# Lennard-Jones potential of a hydrogenic ion near a perfect conductor

## 1. System, conventions, result

**Geometry.** A grounded perfect conductor fills the half-space below the plane of height zero, with vacuum above. A nucleus of charge $Ze$, taken as infinitely heavy, is held at $\mathbf R=(0,0,z)$ with $z>0$. One nonrelativistic electron, of mass $m$ and charge $-e$, sits at $\mathbf R+\mathbf r$. Spin is left out. The dipole operator is $\mathbf d=-e\mathbf r$.

**Units.** SI, with Bohr radius $a_0$, Hartree energy $E_h$ and fine-structure constant $\alpha=\hbar/(mca_0)$. Write

$$\kappa=\frac{e^2}{4\pi\varepsilon_0}=E_ha_0,\qquad a=\frac{a_0}{Z}.$$

The length $a$ measures the size of the ion.

**States.** The free ion has $H_0|n\rangle=E_n|n\rangle$, where $n$ labels states, and sums over $n$ include the continuum. The ground state $|0\rangle$ is nondegenerate and has definite parity, so $\langle\mathbf d\rangle=0$. Angle brackets denote its expectation values. For $n\ne0$ define

$$\hbar\omega_n=E_n-E_0>0,\qquad \lambda_n=\frac{2\pi c}{\omega_n},\qquad d_i^{\,n}=\langle n|d_i|0\rangle .$$

The three Cartesian components are kept separate until isotropy is invoked.

**Quantity sought.** Split the ion into a net charge $Q=(Z-1)e$ at the nucleus and a neutral pair, $+e$ at the nucleus and $-e$ at the electron. The fluctuating-dipole potential $U(z)$ is the part of the level shift that is quadratic in $\mathbf d$ and contains no factor $Q$. It is measured from its value at $z\to\infty$.

**Result.** For $z$ large compared with $a$ and small compared with the transition wavelengths,

$$U(z)=-\frac{\langle d_x^2+d_y^2+2d_z^2\rangle}{64\pi\varepsilon_0z^3}.\tag{1}$$

In an isotropic state $\langle d_i^2\rangle=\langle d^2\rangle/3$. The numerator becomes $4\langle d^2\rangle/3$, and

$$U(z)=-\frac{C_3}{z^3},\qquad C_3=\frac{\langle d^2\rangle}{48\pi\varepsilon_0}.\tag{2}$$

Route A obtains (1) from electrostatics and first-order perturbation theory. Route B obtains it from the quantised field in second order, without image charges.

## 2. Route A: image charges

### A1. Induced potential

Take the charges as momentarily at rest and the conductor as in electrostatic equilibrium with them. For a charge $q$ at $\mathbf x'$ above the plane, let $\bar{\mathbf x}'$ be the mirror point. The function

$$\phi(\mathbf x)=\frac{q}{4\pi\varepsilon_0}\left[\frac1{|\mathbf x-\mathbf x'|}-\frac1{|\mathbf x-\bar{\mathbf x}'|}\right]$$

solves Poisson's equation above the plane and vanishes on the plane and at infinity. By the uniqueness theorem it is the potential. Its second term, $\phi_{\rm ind}$, is the potential of the induced surface charge. For several charges the terms add.

### A2. Energy and the factor one half

Switch on all charges together, $q_i\to tq_i$, with $t$ running from 0 to 1. The induced potential is linear in the charges, so at stage $t$ it is $t\phi_{\rm ind}$. The work done against it is

$$W=\int_0^1 t\,dt\sum_iq_i\,\phi_{\rm ind}(\mathbf x_i)=-\frac12\sum_{i,j}\frac{q_iq_j}{4\pi\varepsilon_0|\mathbf x_i-\bar{\mathbf x}_j|}.\tag{3}$$

The direct attraction between nucleus and electron does not depend on $z$ and belongs to $H_0$.

Three distances occur in (3):

- nucleus to its own image: $2z$;
- electron to its own image: $2(z+r_z)$;
- either particle to the image of the other: $D=\sqrt{r_x^2+r_y^2+(2z+r_z)^2}$, which enters twice.

Hence

$$W=\kappa\left[-\frac{Z^2}{4z}+\frac{Z}{D}-\frac1{4(z+r_z)}\right].\tag{4}$$

### A3. Expansion in the size of the ion

For $r<z$, use the generating function of the Legendre polynomials $P_l$ and the geometric series:

$$\frac1D=\sum_{l=0}^\infty\frac{(-r)^lP_l(r_z/r)}{(2z)^{l+1}}=\frac1{2z}-\frac{r_z}{4z^2}+\frac{2r_z^2-r_x^2-r_y^2}{16z^3}+\dots$$

$$\frac1{4(z+r_z)}=\frac1{4z}-\frac{r_z}{4z^2}+\frac{r_z^2}{4z^3}-\dots$$

Insert both in (4). The coefficient of $\kappa/(16z^3)$ is

$$Z(2r_z^2-r_x^2-r_y^2)-4r_z^2=(Z-1)(3r_z^2-r^2)-(r_x^2+r_y^2+2r_z^2).$$

Through order $z^{-3}$, therefore, $W=W_0+W_1+W_2+W_d$ with

$$W_0=-\frac{\kappa(Z-1)^2}{4z},\qquad W_1=-\frac{\kappa(Z-1)r_z}{4z^2},\qquad W_2=\frac{\kappa(Z-1)(3r_z^2-r^2)}{16z^3},$$

$$W_d=-\frac{\kappa\,(r_x^2+r_y^2+2r_z^2)}{16z^3}=-\frac{d_x^2+d_y^2+2d_z^2}{64\pi\varepsilon_0z^3}.\tag{5}$$

$W_0$ is the image energy of the net charge. $W_1$ and $W_2$ couple the net charge to the dipole and to the quadrupole of the ion through the wall. All three contain $Q$ and vanish for $Z=1$. The fluctuating-dipole part is $W_d$.

The weights in (5) follow from the image of a dipole, $\mathbf d'=(-d_x,-d_y,d_z)$, at distance $2z$. Two independent dipoles so placed have the energy

$$\frac{\mathbf d\cdot\mathbf d'-3d_zd_z'}{4\pi\varepsilon_0(2z)^3}=-\frac{d_x^2+d_y^2+2d_z^2}{32\pi\varepsilon_0z^3}.$$

The factor one half of (3) turns this into $W_d$.

### A4. First-order shift

Now treat $\mathbf r$ as an operator and $W$ as a perturbation of $H_0$. Disregard the overlap of the electron with the conductor, and average the series term by term over the free ground state.

The lowest excitation energy is $\tfrac38Z^2E_h=\tfrac38Z\kappa/a$. For $r$ of order $a$, the ratio of $W_1$ to this gap is of order $(a/z)^2$ or smaller. For $W_2$ and $W_d$ it is of order $(a/z)^3$ or smaller. The expansion parameter is thus $a/z$.

In first order:

- $W_0$ is a constant and shifts all levels equally.
- $\langle W_1\rangle=0$ by parity.
- $\langle W_2\rangle=0$ in an isotropic state, where $\langle r_z^2\rangle=\langle r^2\rangle/3$.
- $\langle W_d\rangle$ is negative, because it involves the variance of $\mathbf d$ and not its mean.

The last of these is

$$U=\langle W_d\rangle=-\frac{\langle d_x^2+d_y^2+2d_z^2\rangle}{64\pi\varepsilon_0z^3},$$

which is (1).

Second-order terms contain two off-diagonal matrix elements of $W$, each falling as $z^{-2}$ or faster. They start at $z^{-4}$ and leave the coefficient of $z^{-3}$ unchanged.

### A5. Next term for an isotropic state

Average (4) over the directions of $\mathbf r$ at fixed $r<z$. All Legendre terms with $l\ge1$ drop out, so $1/D$ averages to $1/(2z)$. Odd powers of $r_z$ drop out too, and $r_z^{2j}$ averages to $r^{2j}/(2j+1)$. Then

$$\langle W\rangle=-\kappa\left[\frac{(Z-1)^2}{4z}+\frac{\langle r^2\rangle}{12z^3}+\frac{\langle r^4\rangle}{20z^5}+\dots\right].\tag{6}$$

The second term is (2), since $\kappa\langle r^2\rangle/12=\langle d^2\rangle/(48\pi\varepsilon_0)$. The third term has the same sign, and its ratio to the second is

$$\delta_{\rm size}=\frac{3\langle r^4\rangle}{5\langle r^2\rangle z^2}.\tag{7}$$

## 3. Route B: vacuum modes of the half-space

### B1. Hamiltonian

Describe the neutral pair by a polarisation field $\mathbf P$ and use the multipolar (Power–Zienau–Woolley) Hamiltonian in the electric-dipole approximation:

$$H=H_0+\sum_\mu\hbar\omega_\mu a_\mu^\dagger a_\mu-\mathbf d\cdot\mathbf E(\mathbf R).\tag{8}$$

Here $\mathbf E$ is the transverse displacement field divided by $\varepsilon_0$, and $a_\mu$ annihilates a photon in mode $\mu$. Couplings of $Q$ to the wall are outside $U$ and are dropped.

No image term appears in (8). The Coulomb energy of the pair, wall included, is $\int P_L^2\,dV/(2\varepsilon_0)$, with $\mathbf P_L$ the longitudinal part of $\mathbf P$. The multipolar form adds the corresponding integral of the transverse part. Their sum, $\int P^2\,dV/(2\varepsilon_0)$, is local and independent of $z$. The wall therefore enters through the mode functions.

### B2. Modes

Take a box of volume $V$ and height $L$, periodic along the plane and closed by a conducting lid. Let it grow without limit at fixed $z$. A mode has an in-plane wave vector $k_\parallel\hat{\mathbf e}$, a normal wave number $k_z=j\pi/L$ with $j$ a positive integer, and frequency $\omega=ck$, where $k^2=k_\parallel^2+k_z^2$. Put $u=k_z/k$. At in-plane position $\boldsymbol\rho$ and height $z$ the two polarisations are

$$\mathbf f_s=\sqrt2\,\sin(k_zz)\,(\hat{\mathbf z}\times\hat{\mathbf e})\,e^{ik_\parallel\hat{\mathbf e}\cdot\boldsymbol\rho},$$

$$\mathbf f_p=\sqrt2\left[iu\sin(k_zz)\,\hat{\mathbf e}-\sqrt{1-u^2}\,\cos(k_zz)\,\hat{\mathbf z}\right]e^{ik_\parallel\hat{\mathbf e}\cdot\boldsymbol\rho}.$$

Both solve the Helmholtz equation and have zero divergence. Their tangential components vanish on the conductor, and $\int|\mathbf f|^2dV=V$. The modes with $k_z=0$ carry no weight as $L\to\infty$. The field operator is

$$\mathbf E=\sum_\mu\sqrt{\frac{\hbar\omega_\mu}{2\varepsilon_0V}}\left(\mathbf f_\mu a_\mu+\mathbf f_\mu^*a_\mu^\dagger\right).$$

Each polarisation has $V/(4\pi^3)$ modes per unit volume of the half-space $k_z>0$. With $\varphi$ the azimuth of $\hat{\mathbf e}$,

$$\sum_\mu\;\to\;\frac{V}{2\pi^2c^3}\int_0^\infty\omega^2d\omega\int_0^1du\int_0^{2\pi}\frac{d\varphi}{2\pi}\sum_{s,p}.$$

### B3. Second-order shift

The unperturbed state is $|0\rangle$ with no photons. The coupling changes the photon number by one, so the first-order shift vanishes. The intermediate states have the ion in $|n\rangle$ and one photon in mode $\mu$:

$$\Delta E=-\sum_{n\ne0}\sum_\mu\frac{\hbar\omega_\mu}{2\varepsilon_0V}\,\frac{|\mathbf d^{\,n}\cdot\mathbf f_\mu^*(\mathbf R)|^2}{\hbar(\omega_n+\omega_\mu)}.$$

Products of different Cartesian components carry $\sin\varphi$, $\cos\varphi$ or $\sin\varphi\cos\varphi$ and average to zero. What remains is

$$\Delta E=-\frac1{4\pi^2\varepsilon_0c^3}\sum_{n\ne0}\sum_i|d_i^{\,n}|^2\int_0^\infty\frac{\omega^3M_i\,d\omega}{\omega_n+\omega},\tag{9}$$

where $M_i$ is $|f_i|^2$ summed over polarisations and averaged over $\varphi$ and $u$. With $w=2kz$,

$$M_x=M_y=\int_0^1(1+u^2)\sin^2\frac{wu}2\,du=\frac23+F_\parallel(w),$$

$$M_z=\int_0^12(1-u^2)\cos^2\frac{wu}2\,du=\frac23+F_\perp(w).$$

The half-angle formulas and two integrations by parts give

$$F_\parallel=-\frac12\int_0^1(1+u^2)\cos wu\,du=\frac{\sin w-w\cos w-w^2\sin w}{w^3},$$

$$F_\perp=\int_0^1(1-u^2)\cos wu\,du=\frac{2(\sin w-w\cos w)}{w^3}.$$

As $w\to0$, $F_\parallel\to-2/3$ and $F_\perp\to2/3$. At the wall the tangential fluctuations vanish and the mean square of the normal component doubles.

### B4. The part that depends on distance

Regulate (9) with a factor $e^{-\omega/\omega_c}$. The constant $2/3$ then gives a shift independent of $z$, which is the free-space shift and is subtracted. In the rest, change the variable to $w$ and define

$$b_n=\frac{2\omega_nz}{c}=\frac{4\pi z}{\lambda_n},\qquad\gamma=\frac{c}{2z\omega_c}.$$

The oscillating functions can be written as

$$w^3F_\parallel=\operatorname{Im}\left[K_\parallel(w)e^{iw}\right],\qquad w^3F_\perp=2\operatorname{Im}\left[K_\perp(w)e^{iw}\right],$$

with $K_\parallel=1-iw-w^2$ and $K_\perp=1-iw$. Remove the cutoff for each transition, $\gamma\to0^+$. Then

$$U=-\frac1{32\pi^2\varepsilon_0z^3}\sum_{n\ne0}\left[\left(|d_x^{\,n}|^2+|d_y^{\,n}|^2\right)J_\parallel(b_n)+2|d_z^{\,n}|^2J_\perp(b_n)\right],\tag{10}$$

where, for $\sigma=\parallel$ or $\perp$,

$$J_\sigma(b)=\lim_{\gamma\to0^+}\operatorname{Im}\int_0^\infty\frac{K_\sigma(w)\,e^{(i-\gamma)w}}{w+b}\,dw.$$

### B5. Rotation to imaginary frequency

Since $b>0$, the pole at $w=-b$ lies outside the first quadrant. For $\gamma>0$ the integrand decays exponentially on a large arc in that quadrant. By Cauchy's theorem the path may be turned to $w=is$ with $s$ from 0 to $\infty$.

On the new path $e^{iw}=e^{-s}$ secures convergence, so $\gamma$ can be set to zero. Both $K_\sigma(is)$ are real, and

$$\operatorname{Im}\frac{i}{b+is}=\frac{b}{b^2+s^2}.$$

Therefore

$$J_\sigma(b)=\int_0^\infty\frac{b\,p_\sigma(s)}{b^2+s^2}\,ds,\qquad p_\parallel=(1+s+s^2)e^{-s},\qquad p_\perp=(1+s)e^{-s}.\tag{11}$$

No restriction on $z/\lambda_n$ has been made in (10) and (11).

### B6. Short-distance limit

Substitute $s=b\tan\theta$:

$$J_\sigma(b)=\int_0^{\pi/2}p_\sigma(b\tan\theta)\,d\theta.$$

Both $p_\sigma$ are bounded and equal 1 at $s=0$. By dominated convergence $J_\sigma\to\pi/2$ as $b\to0$, so the transition frequencies drop out.

The $J_\sigma$ are bounded and $\sum_n|d_i^{\,n}|^2$ is finite, so the limit may be taken inside the sum in (10). Completeness and $\langle d_i\rangle=0$ give $\sum_{n\ne0}|d_i^{\,n}|^2=\langle d_i^2\rangle$. Hence

$$U\to-\frac{\pi/2}{32\pi^2\varepsilon_0z^3}\,\langle d_x^2+d_y^2+2d_z^2\rangle=-\frac{\langle d_x^2+d_y^2+2d_z^2\rangle}{64\pi\varepsilon_0z^3}.$$

This is (1) again.

### B7. Bound on retardation for an isotropic state

Summed over the states of one energy, the three components contribute equally. With $|\mathbf d^{\,n}|^2=\sum_i|d_i^{\,n}|^2$, equation (10) becomes

$$U=-\frac1{48\pi\varepsilon_0z^3}\sum_{n\ne0}|\mathbf d^{\,n}|^2G(b_n),\qquad G(b)=\frac2\pi\int_0^\infty\frac{b\,p(s)}{b^2+s^2}\,ds,\tag{12}$$

where $p=(p_\parallel+p_\perp)/2=(1+s+s^2/2)e^{-s}$.

Since $p'=-s^2e^{-s}/2$, the function $p$ falls monotonically from 1 to 0, and $0<G<1$. Drop $b^2$ from the denominator and integrate by parts:

$$1-G=\frac2\pi\int_0^\infty\frac{b\,(1-p)}{b^2+s^2}\,ds\le\frac{2b}\pi\int_0^\infty\frac{1-p}{s^2}\,ds=\frac{2b}{\pi}\int_0^\infty\frac{s\,e^{-s}}2\,ds=\frac b\pi.$$

The bound is linear in $\omega_n$. For one electron in a local potential the Thomas–Reiche–Kuhn sum rule gives

$$\sum_{n\ne0}\omega_n|\mathbf d^{\,n}|^2=\frac{3\hbar e^2}{2m}.$$

Define the mean transition frequency and its wavelength by

$$\bar\omega=\frac{3\hbar e^2}{2m\langle d^2\rangle},\qquad\bar\lambda=\frac{2\pi c}{\bar\omega}.$$

Averaging the bound with the weights $|\mathbf d^{\,n}|^2/\langle d^2\rangle$ gives

$$0\le1-\frac{U}{-C_3/z^3}\le\delta_{\rm ret},\qquad\delta_{\rm ret}=\frac{2\bar\omega z}{\pi c}=\frac{4z}{\bar\lambda}.\tag{13}$$

Retardation weakens the attraction. The continuum contains arbitrarily short wavelengths, but (13) shows that the single condition $4z\ll\bar\lambda$ suffices for (2).

In the opposite limit, $b\gg1$, the integral $\int_0^\infty p\,ds=3$ gives $G\to6/(\pi b)$. When every $b_n$ is large,

$$U\to-\frac{c}{16\pi^2\varepsilon_0z^4}\sum_{n\ne0}\frac{|\mathbf d^{\,n}|^2}{\omega_n}.$$

The power changes from $z^{-3}$ to $z^{-4}$, so (2) does need an upper limit on $z$.

The change from $z^{-3}$ to $z^{-4}$ is carried, for each transition, by the factor $G(b)$ of (12), plotted here against $b=4\pi z/\lambda_n$ together with its two limits, $1$ and $6/(\pi b)$, and the lower bound $1-b/\pi$ that leads to (13). At small $b$ the full curve follows the bound closely, so the first effect of retardation is linear in $z$. The two limits meet at $b=6/\pi$, where $G$ lies well below both, and the crossover is gradual.

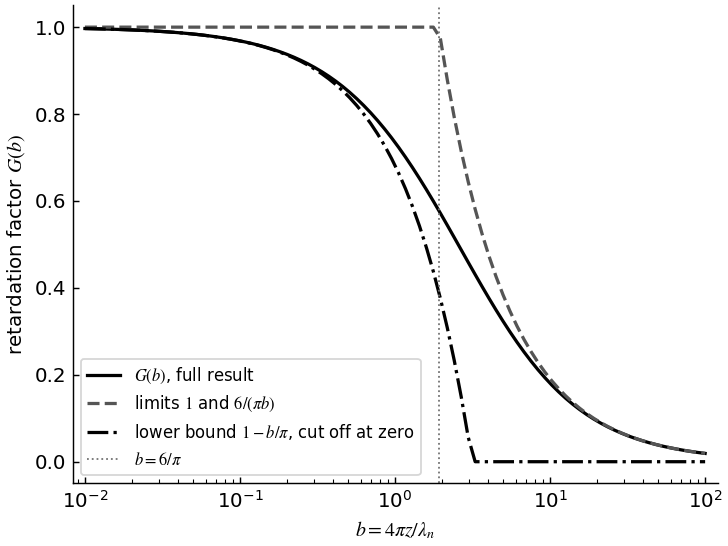

## 4. The hydrogenic ground state

The normalised 1s radial density is $4r^2e^{-2r/a}/a^3$. Its moments are

$$\langle r^j\rangle=\frac{(j+2)!}{2}\left(\frac a2\right)^j,\qquad\langle r^2\rangle=3a^2,\qquad\langle r^4\rangle=\frac{45}2a^4.$$

Thus $\langle d^2\rangle=3e^2a_0^2/Z^2$, and (2) gives

$$C_3=\frac{e^2a_0^2}{16\pi\varepsilon_0Z^2}=\frac{E_ha_0^3}{4Z^2}.\tag{14}$$

The atomic unit of $C_3$ is $E_ha_0^3$. For H 1s, $C_3=1/4$ in atomic units, or 1.01 meV nm³.

The mean transition energy is $\hbar\bar\omega=\hbar^2/(2ma^2)=Z^2E_h/2$, equal to the ionisation energy. So $\bar\lambda=4\pi a_0/(\alpha Z^2)$, which is 91.1 nm for hydrogen. Equations (7) and (13) become

$$\delta_{\rm size}=\frac92\left(\frac{a_0}{Zz}\right)^2,\qquad\delta_{\rm ret}=\frac{\alpha Z^2z}{\pi a_0}.$$

Both are small in the range

$$\frac{a_0}{Z}\ll z\ll\frac{\pi a_0}{\alpha Z^2}.\tag{15}$$

The ratio of the upper to the lower end is $\pi/(\alpha Z)$. The range narrows as $Z$ grows and requires $\alpha Z\ll1$.

**Example.** Place each ion at a height of 10 times its own $a$. Then $\delta_{\rm size}$ is 4.5 % for every $Z$.

| Ion | $Z$ | $z$ (nm) | $C_3$ (meV nm³) | $-C_3/z^3$ (meV) | $\delta_{\rm ret}$ (%) | $W_0$ (eV) |
|---|---|---|---|---|---|---|
| H | 1 | 0.529 | 1.01 | −6.80 | 2.32 | 0 |
| Li²⁺ | 3 | 0.176 | 0.112 | −20.4 | 6.97 | −8.16 |
| B⁴⁺ | 5 | 0.106 | 0.0403 | −34.0 | 11.6 | −54.4 |

For $Z>1$, the ratio of (2) to $W_0$ is $a^2/[(Z-1)^2z^2]$. In the range (15) the net charge therefore supplies the larger part of the attraction, and $U$ is the $z^{-3}$ term that accompanies it.

## 5. What each route assumes

**Both routes**

- The conductor is flat and perfect, with its boundary at height zero.
- The nucleus is fixed and the electron is nonrelativistic.
- The electron does not overlap with the conductor.
- The ion is in a nondegenerate state of definite parity, and the wall is treated in the lowest order that gives a term quadratic in $\mathbf d$.
- Terms containing the net charge are excluded from $U$.
- Isotropy is needed for (2) and for the two correction measures. It is not used in (1).

**Route A**

- The interaction is instantaneous: the induced charge is in equilibrium with each position of the electron. The speed of light does not enter, so the upper end of (15) is a premise here and cannot be derived.
- The ion is quantised and the field is classical. The fluctuations are those of $\mathbf d$ in the state of the ion.
- The series in $r/z$ is averaged term by term. This gives the lower end of (15) through $\delta_{\rm size}$, which is the relative size of the next term in (6) and not a bound on the remainder.
- The input is one wave function, that of the ground state.

**Route B**

- The field is quantised and in its vacuum state, that is, at zero temperature. The boundary condition holds at every frequency.
- The ion couples as a point electric dipole. The lower end of (15) is a premise here and cannot be derived from (8).
- The free-space shift is subtracted with a smooth cutoff in place, and the cutoff is then removed.
- All $\omega_n$ are positive. This keeps the pole off the integration path in B5 and restricts the derivation to the ground state.
- The input is the whole spectrum, which completeness eliminates in the limit $z\ll\bar\lambda$. The upper end of (15) is derived, with the bound (13).

**Relation between them.** Route A keeps the size of the ion and omits retardation. Route B keeps retardation and omits the size. In the range (15) both reduce to (1). They compute the same energy, since the electrostatic energy of Route A is already contained in (8), so the two results are not to be added.